# Appendix A. Charging energy of a metal dot above a conducting channel

## A.1 Premises and conventions

The electrostatic energy needed to place an electron on a metal dot above a channel is fixed by the capacitance between the two. Both quantities follow from four premises.

**P1 (conductors).** The channel is an ideal conductor that fills the half-space $z\le 0$. The dot is an ideal conducting sphere of radius $R$ whose centre lies on the $z$ axis at a height $h>R$. "Ideal" means that each body is an equipotential and carries its net charge on its surface. The narrowest gap between them is $t=h-R$.

**P2 (dielectric).** The region $\Omega$ outside the two conductors is filled with one linear, homogeneous, isotropic dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. It contains no free charge and no further electrode.

**P3 (electrostatics).** The fields are static and classical. The potential $\varphi$ is zero on the plane $z=0$ and tends to zero at infinity in $\Omega$.

**P4 (charge transfer).** The dot carries an integer number $N$ of excess electrons, taken from the plane and counted from the neutral dot. Its charge is $Q=-Nq$, where $q>0$ is the elementary charge. The non-electrostatic energy of moving one electron from the plane to the dot is a constant $\Delta$, independent of $N$.

We use SI units and cylindrical coordinates $(\rho,z)$. The polarisation of the dielectric is contained in $\varepsilon$, so every charge named below is a free charge, and a point charge $s$ produces the potential $s/(4\pi\varepsilon L)$ at a distance $L$.

Let the dot be at the potential $V$. By P1 to P3 the potential solves the boundary-value problem

$$
\nabla^2\varphi=0\ \text{ in }\Omega,\qquad \varphi=V\ \text{ on the sphere},\qquad \varphi=0\ \text{ on the plane and at infinity}. \tag{A1}
$$

Gauss's law gives the charge of the dot as

$$
Q=-\varepsilon\oint_{\text{sphere}}\frac{\partial\varphi}{\partial \nu}\,dA , \tag{A2}
$$

where the normal $\nu$ points from the dot into the dielectric.

Problem (A1) has at most one solution. The difference of two solutions is harmonic in $\Omega$, vanishes on both conductors and tends to zero at infinity. In the part of $\Omega$ inside a large hemisphere, the maximum principle bounds its modulus by its largest modulus on that hemisphere. This bound tends to zero as the hemisphere grows, so the difference vanishes everywhere. Any function that satisfies (A1), however it is constructed, is therefore the potential.

The problem is linear in $V$. Hence $Q$ is proportional to $V$, and the capacitance

$$
C=Q/V \tag{A3}
$$

is determined by $R$, $h$ and $\varepsilon$. We construct the solution from fictitious point charges placed inside the conductors, where they leave Laplace's equation in $\Omega$ intact.

## A.2 The two reflection rules

**Reflection in the plane.** Take a charge $s$ on the axis at the height $z_s>0$ and a charge $-s$ at $-z_s$. Every point of the plane is equally far from the two, so their potentials cancel there.

**Reflection in the sphere.** Take a charge $s$ at a distance $d>R$ from the centre of the sphere. On the ray from the centre to this charge, mark the point at the distance $d'=R^2/d$, which lies inside the sphere. Consider a point of the spherical surface at the angle $\theta$ from the ray, and let $L$ and $L'$ be its distances from the charge and from the marked point. The law of cosines gives

$$
L^2=R^2+d^2-2Rd\cos\theta ,
$$

$$
L'^2=R^2+\frac{R^4}{d^2}-\frac{2R^3}{d}\cos\theta=\frac{R^2}{d^2}\,L^2 .
$$

The ratio $L'/L=R/d$ is thus the same at every angle. A charge $s'$ at the marked point makes $s/L+s'/L'$ vanish on the whole sphere if

$$
s'=-\frac{R}{d}\,s,\qquad d'=\frac{R^2}{d}. \tag{A4}
$$

The pair $s$, $s'$ contributes nothing to the potential of the sphere. It can therefore be added to any arrangement of charges without changing the potential that the arrangement produces there.

## A.3 The sequence of images

Take $V\neq0$ and begin with the charge

$$
Q_1=4\pi\varepsilon RV\quad\text{at}\quad z_1=h , \tag{A5}
$$

at the centre of the dot. Alone, it gives the sphere the required potential $V$, but its potential on the plane is not zero. Its mirror charge $-Q_1$ at $-z_1$ restores the condition on the plane and disturbs the one on the sphere. The image of that mirror charge in the sphere restores the condition on the sphere and disturbs the one on the plane, and the two reflections continue to alternate.

In the general step, a charge $Q_n$ at the height $z_n$ inside the dot has the mirror charge $-Q_n$ at $-z_n$. The mirror charge lies at the distance $d=h+z_n$ below the centre. By (A4), its image in the sphere has the charge $+Q_nR/(h+z_n)$ and lies a distance $R^2/(h+z_n)$ below the centre. Therefore

$$
Q_{n+1}=\frac{R}{h+z_n}\,Q_n,\qquad z_{n+1}=h-\frac{R^2}{h+z_n}. \tag{A6}
$$

Each step is permitted. If $z_n>0$, then $h+z_n>R$, so rule (A4) applies and gives $z_{n+1}>h-R>0$. Since $z_1>0$, induction extends this to all $n$. It also follows that all the $Q_n$ have the sign of $V$.

The recurrence (A6) is nonlinear in $z_n$, but it becomes linear in the reciprocal charges. Define

$$
u_n=\frac{Q_1}{Q_n},\qquad \cosh a=\frac hR,\qquad a>0 , \tag{A7}
$$

where $a$ is real because $h>R$. The first relation of (A6) reads

$$
\frac{u_{n+1}}{u_n}=\frac{h+z_n}{R}. \tag{A8}
$$

Write (A8) for the index $n+1$, insert $z_{n+1}$ from (A6), and use (A8) once more:

$$
\frac{u_{n+2}}{u_{n+1}}=\frac{2h}{R}-\frac{R}{h+z_n}=2\cosh a-\frac{u_n}{u_{n+1}} .
$$

Multiplication by $u_{n+1}$ gives a linear recurrence with constant coefficients,

$$
u_{n+2}=2\cosh a\;u_{n+1}-u_n,\qquad u_1=1,\qquad u_2=2\cosh a , \tag{A9}
$$

in which the value of $u_2$ comes from (A8) with $z_1=h$.

The trial solution $u_n=\lambda^n$ requires $\lambda^2-2\lambda\cosh a+1=0$. The roots $\lambda=e^{a}$ and $\lambda=e^{-a}$ are distinct, so the general solution is $u_n=Ae^{na}+Be^{-na}$. Running (A9) one step backwards gives $u_0=2u_1\cosh a-u_2=0$, which requires $B=-A$. The condition $u_1=1$ then gives $A=1/(2\sinh a)$. Hence $u_n=\sinh(na)/\sinh a$, and the relative strengths of the images are

$$
w_n\equiv\frac{Q_n}{Q_1}=\frac{\sinh a}{\sinh(na)} . \tag{A10}
$$

The positions follow from (A8) and the addition theorem $\sinh[(n+1)a]=\sinh(na)\cosh a+\cosh(na)\sinh a$:

$$
z_n=R\,\frac{\sinh[(n+1)a]}{\sinh(na)}-R\cosh a=b\coth(na),\qquad b=R\sinh a=\sqrt{h^2-R^2}. \tag{A11}
$$

The heights decrease from $z_1=h$ towards the limit $b$. The distance of every image from the centre is therefore less than

$$
h-b=R(\cosh a-\sinh a)=Re^{-a}<R .
$$

All the charges $Q_n$ lie inside the dot, and all the mirror charges lie inside the channel.

## A.4 Convergence and boundary conditions

The candidate potential is the sum over all pairs,

$$
\varphi(\rho,z)=\frac{1}{4\pi\varepsilon}\sum_{n=1}^{\infty}Q_n\left(\frac1{r_n^+}-\frac1{r_n^-}\right),\qquad r_n^\pm=\sqrt{\rho^2+(z\mp z_n)^2}. \tag{A12}
$$

We show that it converges and that it satisfies each part of (A1).

**Convergence.** Writing the hyperbolic sines as exponentials gives the identity

$$
\sinh[(n+1)a]=e^{a}\sinh(na)+e^{-na}\sinh a .
$$

Its last term is positive, so

$$
w_{n+1}<e^{-a}\,w_n,\qquad w_n\le e^{-(n-1)a}. \tag{A13}
$$

The strengths are thus bounded by a convergent geometric series. By section A.3, each $Q_n$ is at least a distance $\ell=R(1-e^{-a})=b-t$ from any point of $\Omega$ or its boundary. Each mirror charge is at least a distance $b>\ell$ from such a point. The $n$th term of (A12) is consequently bounded by a constant times $e^{-(n-1)a}$, and the series converges uniformly by the Weierstrass test. The derivatives of $1/r_n^\pm$ of any fixed order are also bounded uniformly in $n$ at distances of at least $\ell$, so the series may be differentiated term by term.

**Laplace's equation.** Each term is the potential of two point charges outside $\Omega$ and is harmonic in $\Omega$. Termwise differentiation gives $\nabla^2\varphi=0$.

**The plane.** At $z=0$ we have $r_n^+=r_n^-$, and every term vanishes.

**Infinity.** All the charges lie within a distance $h$ of the origin, and the sum of their moduli is finite by (A13). At a large distance $r$ from the origin, $\varphi$ therefore falls at least as fast as $1/r$ and its gradient at least as fast as $1/r^2$.

**The sphere.** The charge $Q_{n+1}$ was constructed as the image of $-Q_n$, so on the sphere

$$
\frac{Q_{n+1}}{r_{n+1}^+}=\frac{Q_n}{r_n^-}.
$$

In the sum $\varphi_M$ of the first $M$ pairs, each mirror charge cancels the next charge inside the dot. The central charge and the last mirror charge remain. With $r_1^+=R$ and (A5), this leaves

$$
\varphi_M=\frac{1}{4\pi\varepsilon}\left(\frac{Q_1}{R}-\frac{Q_M}{r_M^-}\right)=V\left(1-w_M\frac{R}{r_M^-}\right)\quad\text{on the sphere}.
$$

Since $r_M^->b$ and $w_M\to0$, the right-hand side tends to $V$ at every point of the sphere.

The series (A12) satisfies all of (A1). By the uniqueness shown in section A.1, it is the potential of the charged dot.

## A.5 The capacitance

Insert (A12) into (A2) and integrate term by term, as uniform convergence allows. By Gauss's law each charge inside the sphere contributes its own value, and each mirror charge, being outside, contributes zero. The charge of the dot is

$$
Q=\sum_{n=1}^\infty Q_n=4\pi\varepsilon RV\sum_{n=1}^\infty w_n .
$$

Division by $V$ gives the capacitance:

$$
\boxed{\,C=4\pi\varepsilon R\,S(a),\qquad S(a)=\sinh a\sum_{n=1}^{\infty}\frac{1}{\sinh(na)},\qquad \cosh a=\frac hR=1+\frac tR\,} \tag{A14}
$$

The first term of the series gives $C_0=4\pi\varepsilon R$, the capacitance of the same sphere in an unbounded dielectric. The factor $S$ contains the whole effect of the plane and depends on the geometry through the ratio $h/R$.

The countercharge resides on the plane. Its surface density is $\sigma=-\varepsilon\,\partial\varphi/\partial z$ at $z=0$, which by (A12) is

$$
\sigma(\rho)=-\frac1{2\pi}\sum_{n=1}^\infty\frac{Q_nz_n}{(\rho^2+z_n^2)^{3/2}} .
$$

All terms have the same sign, so they may be integrated one by one. Since $\int_0^\infty z_n\rho\,(\rho^2+z_n^2)^{-3/2}d\rho=1$,

$$
\int_0^\infty\sigma\,2\pi\rho\,d\rho=-\sum_{n=1}^\infty Q_n=-Q . \tag{A15}
$$

The dot and the plane thus carry equal and opposite charges, as the transfer in P4 requires.

For numerical use we bound the error of stopping the series after $M$ terms. Let $S_M=w_1+\dots+w_M$. By (A13), the omitted terms are bounded above by a geometric series with first term $w_{M+1}$ and ratio $e^{-a}$. Because $\sinh(na)<e^{na}/2$, each of them is also larger than $2e^{-na}\sinh a$. Summing the two geometric series gives

$$
\frac{2e^{-(M+1)a}\sinh a}{1-e^{-a}}<S-S_M<\frac{\sinh a}{(1-e^{-a})\sinh[(M+1)a]} . \tag{A16}
$$

The ratio of the lower to the upper bound is $1-e^{-2(M+1)a}$, which tends to one as $M$ grows.

## A.6 The charging energy

Start from the neutral dot and move charge reversibly to it from the plane. When the dot holds the charge $Q'$, its potential relative to the plane is $Q'/C$. Moving a further charge $dQ'$ takes the work $Q'\,dQ'/C$. The capacitance does not depend on the charge, so the total work is

$$
U(Q)=\int_0^Q\frac{Q'}{C}\,dQ'=\frac{Q^2}{2C}. \tag{A17}
$$

The factor $1/2$ arises because the potential grows in proportion to the charge already transferred.

This work equals the energy of the final field, so it does not depend on the charge having been moved in infinitesimal portions. To show this, use $|\nabla\varphi|^2=\nabla\cdot(\varphi\nabla\varphi)$, which holds for a harmonic function, and apply the divergence theorem to the part of $\Omega$ inside a large hemisphere of radius $r$. The plane contributes nothing, since $\varphi=0$ there. The contribution of the hemisphere falls at least as fast as $1/r$, by the decay found in section A.4. On the sphere $\varphi=V$, and the outward normal of $\Omega$ is opposite to $\nu$. With (A2),

$$
\frac\varepsilon2\int_\Omega|\nabla\varphi|^2\,d^3r=-\frac\varepsilon2\,V\oint_{\text{sphere}}\frac{\partial\varphi}{\partial\nu}\,dA=\frac{QV}{2}=\frac{Q^2}{2C}.
$$

The attraction between the dot and the charge that it induces on the plane is part of this field energy and is therefore already contained in $C$.

The charging energy $E_c$ is defined as the electrostatic energy of the first excess electron. Setting $Q=-q$ in (A17) and inserting (A14) gives

$$
\boxed{\,E_c=\frac{q^2}{2C}=\frac{E_0}{S(a)},\qquad E_0=\frac{q^2}{8\pi\varepsilon R}\,} \tag{A18}
$$

Here $E_0=q^2/(2C_0)$ is the charging energy of the sphere without the plane. Equations (A14) and (A18) hold under P1 to P4 for every $h>R$.

By P4, the total energy of the state with $N$ excess electrons, measured from the neutral state, is

$$
E(N)=N^2E_c+N\Delta . \tag{A19}
$$

The energy needed to add the $N$th electron is then

$$
\mu(N)=E(N)-E(N-1)=\Delta+(2N-1)E_c . \tag{A20}
$$

The first electron costs $\Delta+E_c$ in total, and removing an electron from the neutral dot costs $-\Delta+E_c$. The charging energy is the mean of these two costs. By (A19), the neutral dot has a lower energy than every charged state if and only if $|\Delta|<E_c$. The constant $\Delta$ cancels in the spacing of successive addition energies,

$$
\mu(N+1)-\mu(N)=2E_c=\frac{q^2}{C}. \tag{A21}
$$

Each added electron lowers the potential of the dot by $q/C$, which is this spacing divided by $q$.

## A.7 Dependence on the geometry

**Monotonicity.** Summing a finite geometric series and pairing its terms with opposite exponents gives

$$
u_n=\frac{\sinh(na)}{\sinh a}=\sum_{k=0}^{n-1}e^{(n-1-2k)a}=\sum_{k=0}^{n-1}\cosh[(n-1-2k)a].
$$

For $n\ge2$ this increases strictly with $a$. Every $w_n=1/u_n$ beyond the first therefore decreases with $a$, and so does $S$. At fixed radius, a thinner gap means a smaller $a$, a larger capacitance and a smaller charging energy. At fixed gap, a larger radius lowers both $E_0$ and $a$, so it also reduces $E_c$.

**Bounds in closed form.** Introduce

$$
x=\frac{R}{2h}=\frac1{2\cosh a}<\frac12 .
$$

The recurrence (A9) becomes $u_{n+1}=u_n/x-u_{n-1}$. Since $u_0=0$ and the later $u_n$ are positive, $w_n\ge x^{n-1}$, with strict inequality for $n\ge3$. Together with (A13), this places $S$ between two geometric series:

$$
\frac1{1-x}<S<\frac1{1-e^{-a}} .
$$

By (A18), the charging energy obeys

$$
E_0\,(1-e^{-a})<E_c<E_0\left(1-\frac{R}{2h}\right). \tag{A22}
$$

The plane thus lowers the charging energy below $E_0$ at every finite height.

**Distant plane.** The recurrence gives the first five strengths as

$$
w_1=1,\quad w_2=x,\quad w_3=\frac{x^2}{1-x^2},\quad w_4=\frac{x^3}{1-2x^2},\quad w_5=\frac{x^4}{1-3x^2+x^4}.
$$

Because $e^{-a}<2x$, the remaining terms sum to a quantity of order $x^5$, by (A13). Expansion for small $x$ gives

$$
S=1+x+x^2+x^3+2x^4+O(x^5),\qquad \frac1S=1-x-x^4+O(x^5).
$$

The charging energy for $h\gg R$ is therefore

$$
E_c=\frac{q^2}{8\pi\varepsilon R}-\frac{q^2}{16\pi\varepsilon h}-\frac{q^2R^3}{128\pi\varepsilon h^4}+O(E_0x^5). \tag{A23}
$$

The first term is $E_0$. The second equals the energy of a point charge brought from infinity to the height $h$ under the attraction $q^2/[4\pi\varepsilon(2z)^2]$ of its mirror charge. These two terms together form the upper bound in (A22).

**Narrow gap.** For $t\ll R$ the parameter $a$ is small, and we separate the part of the summand that is singular at zero argument:

$$
\frac1{\sinh y}=\frac{e^{-y}}{y}+g(y).
$$

This defines a function $g$ that tends to $1$ as $y\to0$, is continuous for positive $y$ and decays exponentially at large $y$. Setting $y=na$ and using the power series of the logarithm gives

$$
a\sum_{n=1}^\infty\frac1{\sinh(na)}=-\ln(1-e^{-a})+a\sum_{n=1}^\infty g(na).
$$

As $a\to0$, the first term on the right is $-\ln a+O(a)$. The second is a Riemann sum that tends to the integral of $g$ over the positive axis. To evaluate that integral, cut it off at a small $\eta>0$ and use

$$
\int_\eta^\infty\frac{dy}{\sinh y}=-\ln\tanh\frac\eta2,\qquad \int_\eta^\infty\frac{e^{-y}}{y}\,dy=-\gamma-\ln\eta+O(\eta).
$$

The second formula is the small-argument expansion of the exponential integral, with Euler's constant $\gamma$. The terms in $\ln\eta$ cancel in the difference, which leaves $\int_0^\infty g\,dy=\ln2+\gamma$. Since $\sinh a=a\,[1+O(a^2)]$, we obtain $S=\ln(2/a)+\gamma+o(1)$, where $o(1)$ tends to zero with $a$. Finally, $t/R=\cosh a-1=\tfrac12a^2[1+O(a^2)]$, so that

$$
S=\frac12\ln\frac{2R}{t}+\gamma+o(1)\qquad(t/R\to0). \tag{A24}
$$

Under P1 to P4, the capacitance of a dot of fixed radius grows logarithmically as the gap closes, and the charging energy falls as the reciprocal of that logarithm.

## A.8 Numerical illustration

Consider a cobalt dot of radius $R$ = 5 nm separated from the channel by $t$ = 2 nm of SiO₂. The dot and the channel are modelled as the ideal conductors of P1. The oxide is modelled as the dielectric of P2, which fills the gap and surrounds the dot, with an assumed relative permittivity $\varepsilon_r$ = 3.9. The capacitances and energies below are those of this model. No property of the metal enters (A14) or (A18).

The centre of the dot lies at $h=R+t$ = 7.0 nm. Hence $\cosh a$ = 1.4 and $a$ = 0.8670. The images accumulate at the height $b$ = 4.899 nm, and by (A13) each is weaker than the preceding one by a factor smaller than $e^{-a}$ = 0.420. Equations (A10) and (A11) give the first five images as follows.

| $n$ | Height $z_n$ (nm) | Strength $w_n$ | Partial sum $S_n$ |
|---|---|---|---|
| 1 | 7.000 | 1.0000 | 1.0000 |
| 2 | 5.214 | 0.3571 | 1.3571 |
| 3 | 4.953 | 0.1462 | 1.5033 |
| 4 | 4.909 | 0.0612 | 1.5645 |
| 5 | 4.901 | 0.0257 | 1.5902 |

By (A16) with $M=5$, the remainder lies between 0.0186060 and 0.0186065. Adding it to the last partial sum gives $S$ = 1.6088.

Without the plane, the sphere has the capacitance $C_0$ = 2.17 × 10⁻¹⁸ F and the charging energy $E_0$ = 36.9 meV. With the plane, (A14) gives $C$ = 3.49 × 10⁻¹⁸ F, and (A18) gives the charging energy of the first electron:

$E_c$ = **23.0 meV**.

This value lies between the bounds of (A22), which are 21.4 meV and 23.7 meV. The channel reduces the charging energy to 0.622 times its value for the isolated sphere. Each added electron lowers the potential of the dot by $q/C$ = 45.9 mV, and successive addition energies are spaced by $2E_c$ = 45.9 meV.

How does the charging energy depend on the gap, and where do the closed forms of section A.7 describe it well? The figure plots $E_c$ against $t$ at fixed $R$ = 5 nm and $\varepsilon_r$ = 3.9, together with the bounds (A22) and the narrow-gap form that follows from (A24), and marks the gap of 2 nm used above. As the gap closes, $E_c$ falls slowly and merges with the narrow-gap form, whereas for $t$ comparable to $R$ that form is too high and the upper bound is the best of the three estimates.

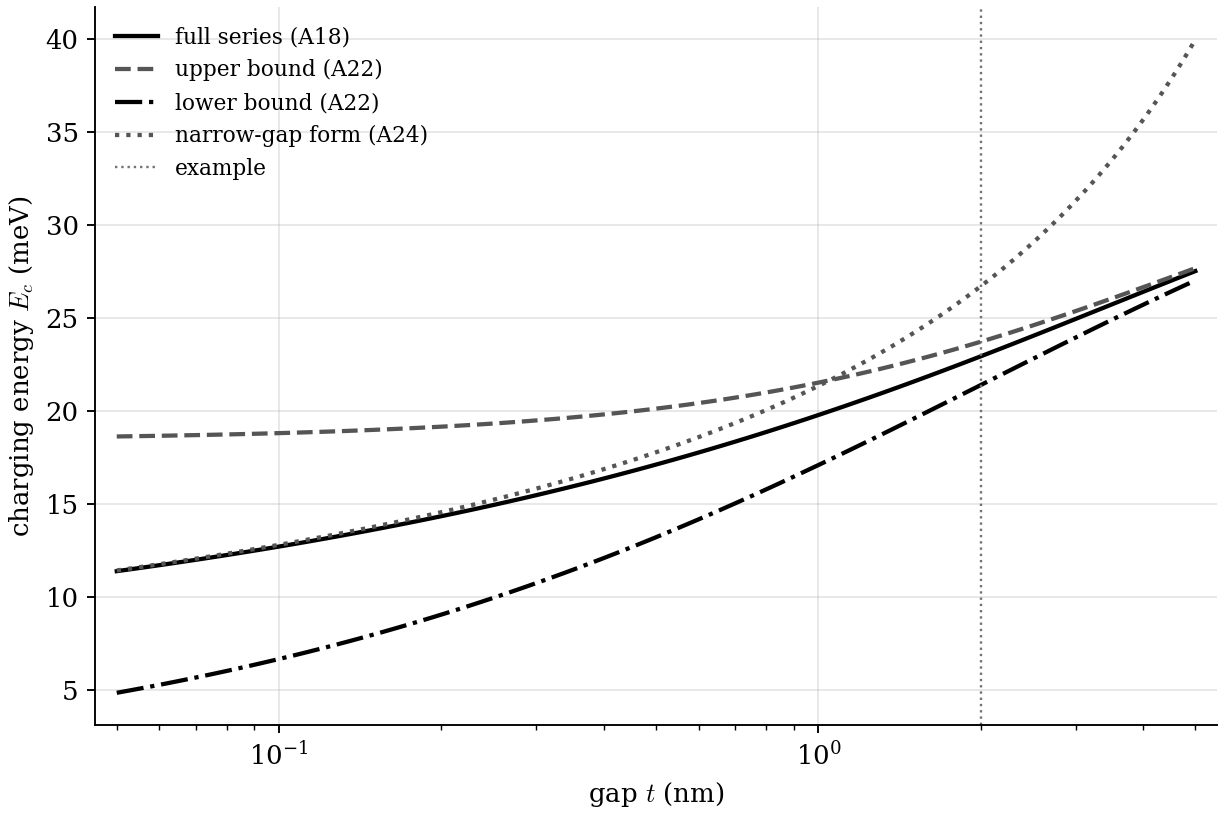

At the temperature $T$ = 300 K the thermal energy is $k_BT$ = 25.9 meV, where $k_B$ is Boltzmann's constant. The charging energy of the model dot is then smaller than the thermal energy, with $E_c/k_BT$ = 0.888, while the spacing of its addition energies is larger, with $2E_c/k_BT$ = 1.78.